Dear colleague,

A conducting layer that shares its potential with a quantum Hall system leaves a positive longitudinal resistivity where the plateau alone would give zero. The problems below derive this residue, show what it reveals about the parallel layer, and end with your InAs/AlSb well under a conducting GaSb cap at $\nu=2$.

**Conventions.** The layers lie in the $xy$ plane, $e>0$, and the magnetic field of magnitude $B$ points along $-z$. Sheet current density and in-plane field obey $\mathbf j=\sigma\mathbf E$. Each layer is isotropic in the plane, so

$$\sigma=\begin{pmatrix}\sigma_{xx}&\sigma_{xy}\\-\sigma_{xy}&\sigma_{xx}\end{pmatrix},\qquad \rho=\sigma^{-1}.$$

The current flows along $x$ in a long Hall bar, and the total $j_y$ vanishes between the voltage probes. You then measure $\rho_{xx}=E_x/j_x$ and $\rho_{yx}=E_y/j_x=-\rho_{xy}$. I write $G=\nu e^2/h$, with spin counted in $\nu$.

## Problem 1. The plateau alone

An ideal plateau of electrons has $\sigma_{xx}=0$ and $|\sigma_{xy}|=G$. Find the sign of $\sigma_{xy}$ and the two resistivities.

**Solution.** The sign follows from electrons that drift without scattering. Zero net force means $\mathbf E+\mathbf v\times\mathbf B=0$. With $\mathbf B=-B\hat z$ this gives

$$v_x=-\frac{E_y}{B},\qquad v_y=\frac{E_x}{B}.$$

For a sheet density $n$ the current $\mathbf j=-ne\mathbf v$ is

$$j_x=\frac{ne}{B}E_y,\qquad j_y=-\frac{ne}{B}E_x .$$

Hence $\sigma_{xy}=+ne/B$. At the plateau centre $n=\nu eB/h$, and the value becomes $+G$. On the rest of the ideal plateau $\sigma_{xy}$ keeps this value by premise. Inversion gives

$$\begin{pmatrix}0&G\\-G&0\end{pmatrix}^{-1}=\begin{pmatrix}0&-1/G\\1/G&0\end{pmatrix},$$

so $\rho_{xx}=0$ and $\rho_{yx}=1/G=h/(\nu e^2)$. The longitudinal conductivity and the longitudinal resistivity vanish together, because the current runs at right angles to the field.

## Problem 2. Adding the second layer

The parallel layer has components $s_{xx}>0$ and $s_{xy}$ in the same convention. Suppose that the two layers exchange charge freely enough to share one potential at every point of the plane. Find the conductivity tensor of the stack.

**Solution.** A shared potential means a shared in-plane field $\mathbf E$. The currents add:

$$\mathbf j=\mathbf j_{\rm w}+\mathbf j_{\rm c}=(\sigma_{\rm w}+\sigma_{\rm c})\mathbf E,$$

where w is the well and c the parallel layer. Therefore

$$\sigma=\begin{pmatrix}s_{xx}&S\\-S&s_{xx}\end{pmatrix},\qquad S=G+s_{xy}.$$

The whole longitudinal conductivity comes from the parallel layer. Its Hall conductivity adds to $G$ if $s_{xy}>0$ and subtracts from it if $s_{xy}<0$.

## Problem 3. The residual resistivity

Invert the tensor of the stack. Show that the minima of $\rho_{xx}$ stay above zero, and find where the power is dissipated.

**Solution.** The determinant is $s_{xx}^2+S^2$, which is positive because $s_{xx}>0$. The inverse is

$$\rho=\frac{1}{s_{xx}^2+S^2}\begin{pmatrix}s_{xx}&-S\\S&s_{xx}\end{pmatrix}.$$

Reading off the components gives the central result:

$$\boxed{\;\rho_{xx}=\frac{s_{xx}}{s_{xx}^2+(\nu e^2/h+s_{xy})^2},\qquad |\rho_{xy}|=\frac{|\nu e^2/h+s_{xy}|}{s_{xx}^2+(\nu e^2/h+s_{xy})^2}\;}$$

The numerator of $\rho_{xx}$ is positive, so $\rho_{xx}>0$ throughout the plateau. Between plateaus the well contributes its own $\sigma_{xx}\ge0$. The total longitudinal conductivity is then still positive, and so is $\rho_{xx}$. A minimum reached at any finite field therefore lies above zero.

For the power, take the well first:

$$\mathbf j_{\rm w}\cdot\mathbf E=GE_yE_x-GE_xE_y=0.$$

The parallel layer gives $\mathbf j_{\rm c}\cdot\mathbf E=s_{xx}(E_x^2+E_y^2)$. Since the total power per area is also $\rho_{xx}j_x^2$, the residue you measure is the Joule heat of the parallel layer, divided by $j_x^2$.

## Problem 4. Weak and strong shunts

(a) Expand both resistivities to first order in $s_{xx}$ and $s_{xy}$. (b) Hold $S>0$ fixed and find the largest $\rho_{xx}$ that any $s_{xx}$ can produce. (c) Decide whether $\rho_{xx}$ alone determines $s_{xx}$ when $S$ is known.

**Solution.** (a) The denominator is $G^2+2Gs_{xy}$ plus second-order terms. Hence, to first order,

$$\rho_{xx}\simeq\frac{s_{xx}}{G^2},\qquad \rho_{yx}\simeq\frac1G-\frac{s_{xy}}{G^2}.$$

In a weak shunt the residue measures the longitudinal conductivity of the parallel layer. The second-order terms of $\rho_{yx}$ are $(s_{xy}^2-s_{xx}^2)/G^3$, so the shift of the Hall plateau measures the layer's Hall conductivity provided $s_{xx}^2\ll G|s_{xy}|$.

(b) Differentiate at fixed $S$:

$$\frac{\partial\rho_{xx}}{\partial s_{xx}}=\frac{S^2-s_{xx}^2}{(s_{xx}^2+S^2)^2}.$$

The derivative is positive below $s_{xx}=S$ and negative above it. The maximum is therefore $\rho_{xx}=1/(2S)$, reached at $s_{xx}=S$.

(c) It does not, except at the maximum. Replacing $s_{xx}$ by $S^2/s_{xx}$ leaves $\rho_{xx}$ unchanged, so each smaller positive residue belongs to a weak shunt and to a strong one. The Hall resistivity separates them. From $\rho_{xx}^2+\rho_{yx}^2=1/(s_{xx}^2+S^2)=\rho_{yx}/S$ one obtains

$$\rho_{xx}^2+\Bigl(\rho_{yx}-\frac1{2S}\Bigr)^2=\frac1{4S^2}.$$

This is a circle in the plane of the two readings. The weak shunt, $s_{xx}<S$, has $\rho_{yx}>1/(2S)$, and the strong one has $\rho_{yx}<1/(2S)$.

## Problem 5. What the shared potential demands

(a) Find the transverse current in each layer of the Hall bar. (b) Now forbid all charge exchange between the layers along the bar. Take a stretch in which the fields do not depend on $x$ and the interlayer voltage does not change along $x$. Find the residue there.

**Solution.** (a) With total current density $j_x$, the fields are $E_x=\rho_{xx}j_x$ and $E_y=\rho_{yx}j_x$. The well carries

$$j_{y,\rm w}=-GE_x=-G\rho_{xx}j_x .$$

The total transverse current is zero, so the parallel layer carries $+G\rho_{xx}j_x$. A current thus circulates across the bar: it crosses in one layer, changes layer near one edge, and returns in the other. The central result needs a path for this current.

(b) Without exchange, charge conservation and the closed edges make $j_y$ vanish in each layer separately. In the well, $-GE_x=0$, so $E_x=0$. The interlayer voltage does not vary along $x$, so the other layer has the same $E_x=0$. Its own transverse current is

$$j_{y,\rm c}=-s_{xy}E_x+s_{xx}E_{y,\rm c}=s_{xx}E_{y,\rm c}=0,$$

which forces $E_{y,\rm c}=0$. The parallel layer then carries no current, the well carries all of it, and $E_x/j_x=0$.

So the residue requires more than a conducting layer nearby. In such a stretch it requires that layer to exchange charge with the well. In what follows I return to the shared potential of Problem 2.

## Problem 6. A parallel layer with one kind of carrier

Let the parallel layer hold carriers of charge $qe$, with $q=+1$ for holes and $q=-1$ for electrons. Their sheet density is $N$ and their mobility $\mu$. They follow the Drude law $\mathbf v=q\mu(\mathbf E+\mathbf v\times\mathbf B)$. (a) Find $s_{xx}$ and $s_{xy}$. (b) Write the stack's resistivities in terms of $\sigma_0=Ne\mu$ and $u=\mu B$. (c) When does the Hall resistivity exceed the plateau value $1/G$?

**Solution.** (a) For $\mathbf B=-B\hat z$ the Drude law reads

$$\begin{pmatrix}1&qu\\-qu&1\end{pmatrix}\mathbf v=q\mu\mathbf E .$$

Invert the matrix, multiply by $qeN$, and use $q^2=1$:

$$s_{xx}=\frac{\sigma_0}{1+u^2},\qquad s_{xy}=-\frac{qu\,\sigma_0}{1+u^2}.$$

Electrons give $s_{xy}>0$, the sign of the plateau in Problem 1. Holes give $s_{xy}<0$.

(b) Since $s_{xx}^2+s_{xy}^2=\sigma_0^2/(1+u^2)$, the common denominator is

$$s_{xx}^2+S^2=G^2+\frac{\sigma_0^2-2quG\sigma_0}{1+u^2}=\frac{G^2+(\sigma_0-quG)^2}{1+u^2}.$$

The factor $1+u^2$ cancels in $\rho_{xx}$:

$$\rho_{xx}=\frac{\sigma_0}{G^2+(\sigma_0-quG)^2},\qquad \rho_{yx}=\frac{G(1+u^2)-qu\,\sigma_0}{G^2+(\sigma_0-quG)^2}.$$

(c) Subtract $1/G$ from the second expression and collect terms:

$$\rho_{yx}-\frac1G=\frac{\sigma_0\,(quG-\sigma_0)}{G\,[G^2+(\sigma_0-quG)^2]}.$$

For electrons the bracket $quG-\sigma_0$ is negative, so the Hall resistivity drops below $1/G$. For holes its sign is that of $uG-\sigma_0=\mu(BG-Ne)$. The Hall resistivity therefore rises above $1/G$ when

$$N<\frac{BG}{e}=\frac{\nu eB}{h}.$$

The mobility has dropped out of this condition. At equality the stack shows the Hall resistivity $1/G$ while $\rho_{xx}=\sigma_0/G^2$ is positive. A correct Hall value thus does not prove that the parallel layer is absent.

## Problem 7. From readings back to the layer

You measure $\rho_{xx}$ and $\rho_{yx}$ on a plateau of known $\nu$ at a known field. Recover the properties of the parallel layer, assuming the Drude form with $s_{xy}\neq0$.

**Solution.** Inverting the measured resistivity tensor returns the conductivities of the stack:

$$s_{xx}=\frac{\rho_{xx}}{\rho_{xx}^2+\rho_{yx}^2},\qquad s_{xy}=\frac{\rho_{yx}}{\rho_{xx}^2+\rho_{yx}^2}-G .$$

These two formulas do not use the Drude law. With it, the sign of $s_{xy}$ gives the carrier type: positive for electrons, negative for holes. The ratio of the components gives the mobility,

$$\mu=\frac{|s_{xy}|}{B\,s_{xx}} .$$

For the density, divide $s_{xx}^2+s_{xy}^2=\sigma_0^2/(1+u^2)$ by $|s_{xy}|=u\sigma_0/(1+u^2)$. The quotient is $\sigma_0/u=Ne/B$, hence

$$N=\frac{B}{e}\,\frac{s_{xx}^2+s_{xy}^2}{|s_{xy}|}.$$

One field on one plateau thus yields carrier type, mobility and density.

The Hall component is a difference, which affects its error. Suppose a calibration error multiplies both resistivities by $1+\varepsilon$. The inferred $S$ is then divided by $1+\varepsilon$, and to first order $s_{xy}$ changes by $-\varepsilon S$. Its relative error is $|\varepsilon|$ times the factor $|S/s_{xy}|$.

## Problem 8. Your well with its GaSb cap

Consider a model of your InAs/AlSb structure. The well holds 5 × 10¹¹ electrons per cm² and sits at the centre of the $\nu=2$ plateau. The cap has an assumed sheet density of 10¹¹ carriers per cm² and an assumed mobility of 500 cm²/(V s). Well and cap share one potential through the edges and contacts, again by assumption. Find the readings for a hole cap and for an electron cap.

**Solution.** The plateau centre lies at

$$B=\frac{nh}{\nu e},$$

which is 10.3 T. The plateau conductivity $G=2e^2/h$ is 7.75 × 10⁻⁵ S, and the ideal Hall resistivity $1/G$ is 12906 Ω. For the cap, $u=\mu B$ is 0.517 and $\sigma_0=Ne\mu$ is 8.01 × 10⁻⁶ S. The formulas of Problems 3 and 6 give:

| Quantity | Hole cap | Electron cap |
|---|---|---|
| $s_{xx}$ (S) | 6.32 × 10⁻⁶ | 6.32 × 10⁻⁶ |
| $s_{xy}$ (S) | −3.27 × 10⁻⁶ | 3.27 × 10⁻⁶ |
| $\rho_{xx}$ (Ω) | 1140 | 964 |
| $\rho_{yx}$ (Ω) | 13378 | 12309 |

Both caps have the same $s_{xx}$, yet the hole cap leaves the larger residue. Its negative $s_{xy}$ reduces $S$, and with it the denominator of $\rho_{xx}$.

The Hall resistivities fall on opposite sides of $1/G$. The hole cap raises the reading because its density is below that of the well, which at the plateau centre equals $\nu eB/h$. The electron cap lowers it. These values belong to the model, since they rest on the assumed cap.

## Problem 9. Diagnosing the cap and thinning it

At the same field and filling, take the illustrative readings $\rho_{xx}$ = 1100 Ω and $\rho_{yx}$ = 13300 Ω. (a) What carriers does the cap hold? (b) To what density must the hole cap of Problem 8 be depleted, at unchanged mobility, to bring the residue down to 10 Ω?

**Solution.** (a) The inversion of Problem 7 gives $s_{xx}$ = 6.18 × 10⁻⁶ S and $s_{xy}$ = −2.80 × 10⁻⁶ S. The negative sign means holes. Their mobility is 439 cm²/(V s), and their sheet density is 1.06 × 10¹¹ cm⁻².

The error factor $|S/s_{xy}|$ is 26.6. A common calibration error of the two resistivities therefore enters $s_{xy}$ enlarged by this factor, so calibrate the current before you trust the density.

(b) Call the target residue $r$. For holes, Problem 6 requires $r[G^2+(\sigma_0-uG)^2]=\sigma_0$, or

$$r\sigma_0^2-(1+2ruG)\,\sigma_0+rG^2(1+u^2)=0 .$$

The two roots multiply to $G^2(1+u^2)$. They lie on either side of $\sigma_0=G\sqrt{1+u^2}$, where $\rho_{xx}$ as a function of $\sigma_0$ has its maximum. The cap of Problem 8 starts below that maximum, so depletion lowers the residue steadily until it meets the smaller root. With $b=1+2ruG$ this root is

$$\sigma_0=\frac{2rG^2(1+u^2)}{b+\sqrt{b^2-4r^2G^2(1+u^2)}} .$$

It equals 7.60 × 10⁻⁸ S, and $N=\sigma_0/(e\mu)$ is 9.49 × 10⁸ cm⁻². The cap must keep no more than 0.949 percent of its assumed carriers.

How does the residue respond as the cap is depleted? The plot shows $\rho_{xx}$ against the cap's sheet density $N$ for both carrier types, with $\nu=2$, the field at 10.3 T and the mobility at 500 cm²/(V s). Below its maximum each curve falls steadily with depletion, and at low density the two nearly merge, so the carrier type hardly affects the density needed to reach the target.

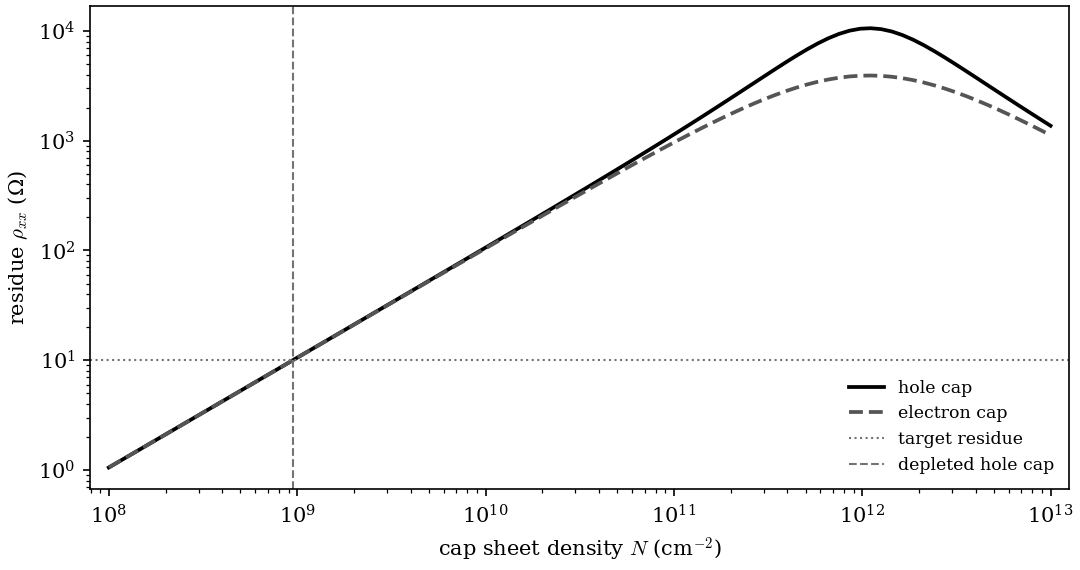

For your sample, then, record both resistivities at the $\nu=2$ minimum. Under the premises above, the residue and the Hall shift together tell you which carriers the cap holds, how many there are, and how far to deplete them.